The East model with a soft constraint: first correction to the super-Arrhenius time

Statement

The East model is a chain of spins s_i = 0 or 1 with energy J Σ s_i, where J > 0. Energies and temperatures share one unit (k_B = 1), so in equilibrium a site is excited (s_i = 1) with probability c = 1/(1 + exp(J/T)). Site i is redrawn at the rate (s_(i−1) + ε)/τ₀, becoming 1 with probability c and 0 otherwise. These rates obey detailed balance for every ε ≥ 0.

The assumption examined here is the hard constraint, ε = 0: a site cannot flip while its left neighbour is unexcited. It is dropped by allowing unfacilitated redraws over a barrier U > 0, with ε = exp(−U/T).

A domain of length l ≥ 2 consists of the sites 1, …, l, with site 0 held excited. Its relaxation time τ is the decay time of the equilibrium autocorrelation of s_l at long times, and τ_h is the value of τ under the hard constraint. For a fixed length with 2^(n−1) < l ≤ 2^n, called level n, and T → 0,

T ln(τ_h/τ₀) → nJ.  (1)

For the equilibrium length l = ⌊1/c⌋ and T → 0,

ln(τ_h/τ₀) ~ J²/(2T² ln 2),  (2)

where ~ means that the ratio of the two sides tends to 1.

The correction is governed by x = ετ_h/τ₀. At fixed c and l, to first order in ε,

ln(τ/τ_h) = −κx + O(ε²),  (3)

with a coefficient κ that depends on c and l. For every ε ≥ 0,

1 + x ≤ τ_h/τ ≤ 1 + κx,  (4)

and for cl ≤ 1, which includes the equilibrium length,

1 ≤ κ < 1 + e,  (5)

where e is the base of natural logarithms.

Where the assumption enters

Under the hard constraint, site l cannot flip until an excitation has been brought to site l − 1. Let r_n be the distance reached with at most n excitations present at once, not counting site 0. Use n − 1 of them to reach r_(n−1), excite the next site, and reverse the earlier moves. This leaves one excitation at r_(n−1) + 1, from which the n − 1 freed excitations reach a further r_(n−1). Hence r_n = 2r_(n−1) + 1 with r_0 = 0, and r_n = 2^n − 1.

By the theorem of Chung, Diaconis and Graham, no sequence of facilitated moves reaches farther. The assumption enters at this step, because it makes facilitated moves the whole set of moves. The condition l − 1 ≤ r_n then gives the barrier nJ, and the Arrhenius law for a finite system at T → 0 gives (1).

After a quench, domains of level n relax near t = τ₀ exp(nJ/T). These times separate as T → 0, so the domain length stays on plateaus between them. 

At the equilibrium length, n = J/(T ln 2) + O(1), and the barrier alone gives the energetic estimate nJ/T ~ J²/(T² ln 2). The theorem of Chleboun, Faggionato and Martinelli, valid for the hard constraint with l ≤ 1/c and T → 0, includes the multiplicity of paths:

ln(τ_h/τ₀) = nJ/T − ½ n(n − 1) ln 2 + ln n! + O(J/T).

The second term, the path entropy, contributes −J²/(2T² ln 2) at leading order. The remaining terms grow more slowly than 1/T², and (2) follows.

Proof of the correction

Measure time in units of τ₀, and let ⟨…⟩ be the equilibrium average. Define P_i f as f minus its average over s_i. This is an orthogonal projector for the scalar product ⟨f₁f₂⟩. Observables evolve under exp(−tL), with

L = Σ (s_(i−1) + ε) P_i,  i = 1, …, l.

Take f = (s_l − c) g, where g depends on s_1, …, s_(l−1). Then P_l f = f, and no rate depends on s_l, so

Lf = (s_l − c) [K + ε(1 + M)] g,

K = Σ s_(i−1) P_i + s_(l−1),  M = Σ P_i,

with both sums running over i = 1, …, l − 1. The operators K and M are self-adjoint and non-negative.

The excited site 0 connects all configurations. By the Perron–Frobenius theorem, the lowest eigenvalue λ(ε) of K + ε(1 + M) is therefore simple and has a positive eigenfunction. That eigenfunction overlaps the constant function, which represents the observable s_l − c. Thus τ = τ₀/λ(ε) and x = ε/λ(0).

From here on, g is the positive eigenfunction at ε = 0. First-order perturbation theory gives

λ(ε) = λ(0) + κε + O(ε²),  κ = 1 + ⟨gMg⟩/⟨g²⟩,  (6)

which proves (3). Since M is non-negative, κ ≥ 1 and λ(ε) ≥ λ(0) + ε. The Rayleigh–Ritz principle with trial function g gives λ(ε) ≤ λ(0) + κε. Dividing both inequalities by λ(0) proves (4).

Bound on the coefficient

Run two copies of the hard dynamics with the same attempt times and the same drawn values. Copy A starts with sites 1, …, l − 1 unexcited, and copy B starts anywhere. Let X be the rightmost excited site of A, initially site 0.

The copies agree on all sites up to X at all times. Indeed, while they agree there, the sites 1, …, X + 1 have the same left neighbours in both and receive the same redraws, and X advances by a redraw at X + 1, which acts on both. Since A is unexcited beyond X, each spin of A is at most the corresponding spin of B.

By the Feynman–Kac formula, exp(−tK) applied to the constant 1 is the mean of exp(−∫ s_(l−1) dt) over trajectories from the given initial configuration. This mean is therefore largest for the unexcited start. At long times it becomes proportional to g, so g too is largest there.

Normalise this maximum to 1. Then 0 < g ≤ 1, and the change Δ_i g on flipping spin i has modulus at most 1. Averaging over s_i gives

⟨g P_i g⟩ = c(1 − c) ⟨(Δ_i g)²⟩ ≤ c(1 − c).

The unexcited configuration alone gives ⟨g²⟩ ≥ (1 − c)^(l−1). Inserting both in (6),

κ ≤ 1 + c(l − 1)(1 − c)^(2−l).  (7)

For cl ≤ 1 one has c(l − 1) < 1 and (1 − c)^(2−l) ≤ (1 + 1/(l − 1))^(l−1) < e. This proves (5).

Two solved cases

For l = 2, K + εM is a 2 × 2 matrix with trace 2 + ε and determinant c(1 + ε). Hence

λ(ε) = ε + ½ [2 + ε − √((2 + ε)² − 4c(1 + ε))],

so that λ(0) = 1 − √(1 − c) and κ = ½ [3 − √(1 − c)].

For l = 4 and c = 1/4, diagonalising the 8 × 8 matrix K gives τ_h = 49.4 τ₀ and κ = 1.31, below the bound 2.33 from (7). At ε = 0.01 the ratio τ_h/τ is 1.644, between the limits 1.494 and 1.646 set by (4).

Consequences for the hierarchy

At fixed level and T → 0, (1) gives T ln x → nJ − U. Levels with nJ < U have x → 0 and keep their times. Levels with nJ > U have x → ∞, and (4) and (5) give ln(τ/τ₀) = U/T + O(1) for all of them. Their plateaus merge, and the hierarchy ends at n = U/J.

At the equilibrium length, (2) makes x diverge for every finite U. The super-Arrhenius law then gives way to the Arrhenius law with barrier U as T → 0.

Size of the correction for a model liquid

A glass-forming liquid is represented here by a model whose viscosity is given by the Maxwell relation η = Gτ, with τ taken at the equilibrium length. The assumed parameters are J = 1000 K, U = 4500 K, τ₀ = 1 ps and G = 1 GPa. It is also assumed that τ_h equals its leading form (2) at the temperatures listed. All the resulting numbers belong to this model. With η_h = Gτ_h,

η_h = Gτ₀ exp[J²/(2T² ln 2)],  x = exp[J²/(2T² ln 2) − U/T],

and (4) and (5) become

1/[1 + (1 + e)x] < η/η_h ≤ 1/(1 + x).

T (K) | η_h (Pa s) | x | range of η/η_h
200 | 6.79 × 10⁴ | 0.0115 | 0.959 to 0.989
180 | 4.67 × 10⁶ | 0.0648 | 0.806 to 0.939
160 | 1.73 × 10⁹ | 1.05 | 0.203 to 0.487
140 | 9.63 × 10¹² | 106 | 0.00254 to 0.00937

At 200 K the unfacilitated moves lower the viscosity by between 1.1 and 4.1 percent. The parameter x reaches 1 at T = J²/(2U ln 2) = 160 K, where the viscosity is at most half its hard-constraint value although ε is 6.4 × 10⁻¹³. At 140 K the hard constraint overestimates the model's viscosity by a factor between 107 and 394.

The two bounds on η follow the super-Arrhenius curve η_h at high temperature and bend away from it near 160 K, where x = 1. On further cooling the upper bound joins the Arrhenius line Gτ₀ exp(U/T), and the lower bound runs parallel to it, smaller by the factor 1 + e. The viscosities are plotted against J/T for J = 1000 K and U = 4500 K, with the leading form (2) used for τ_h over the whole range.

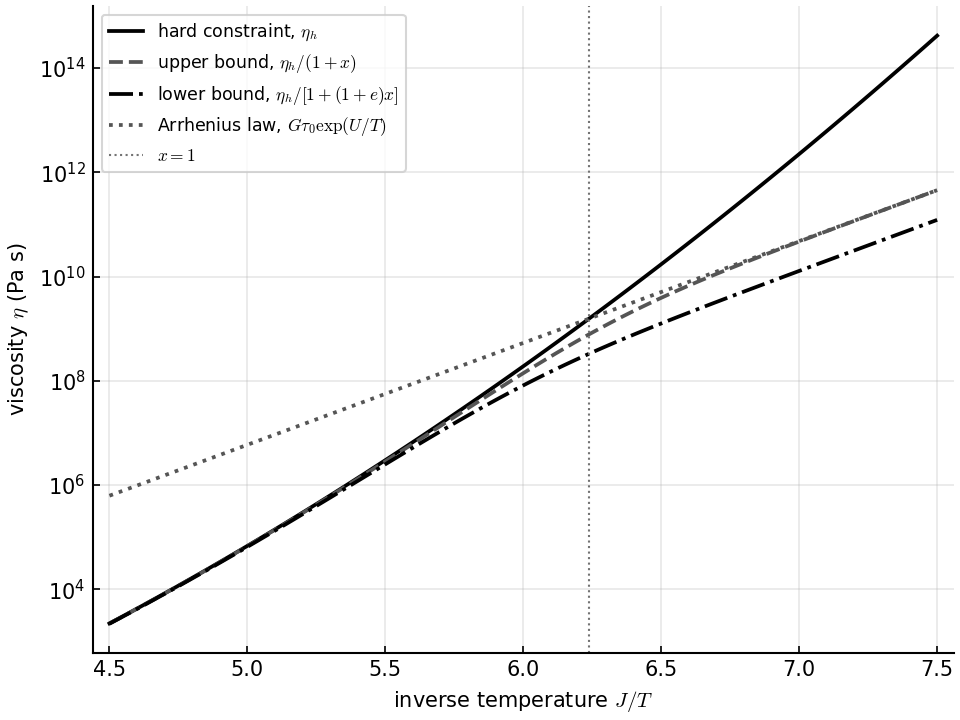

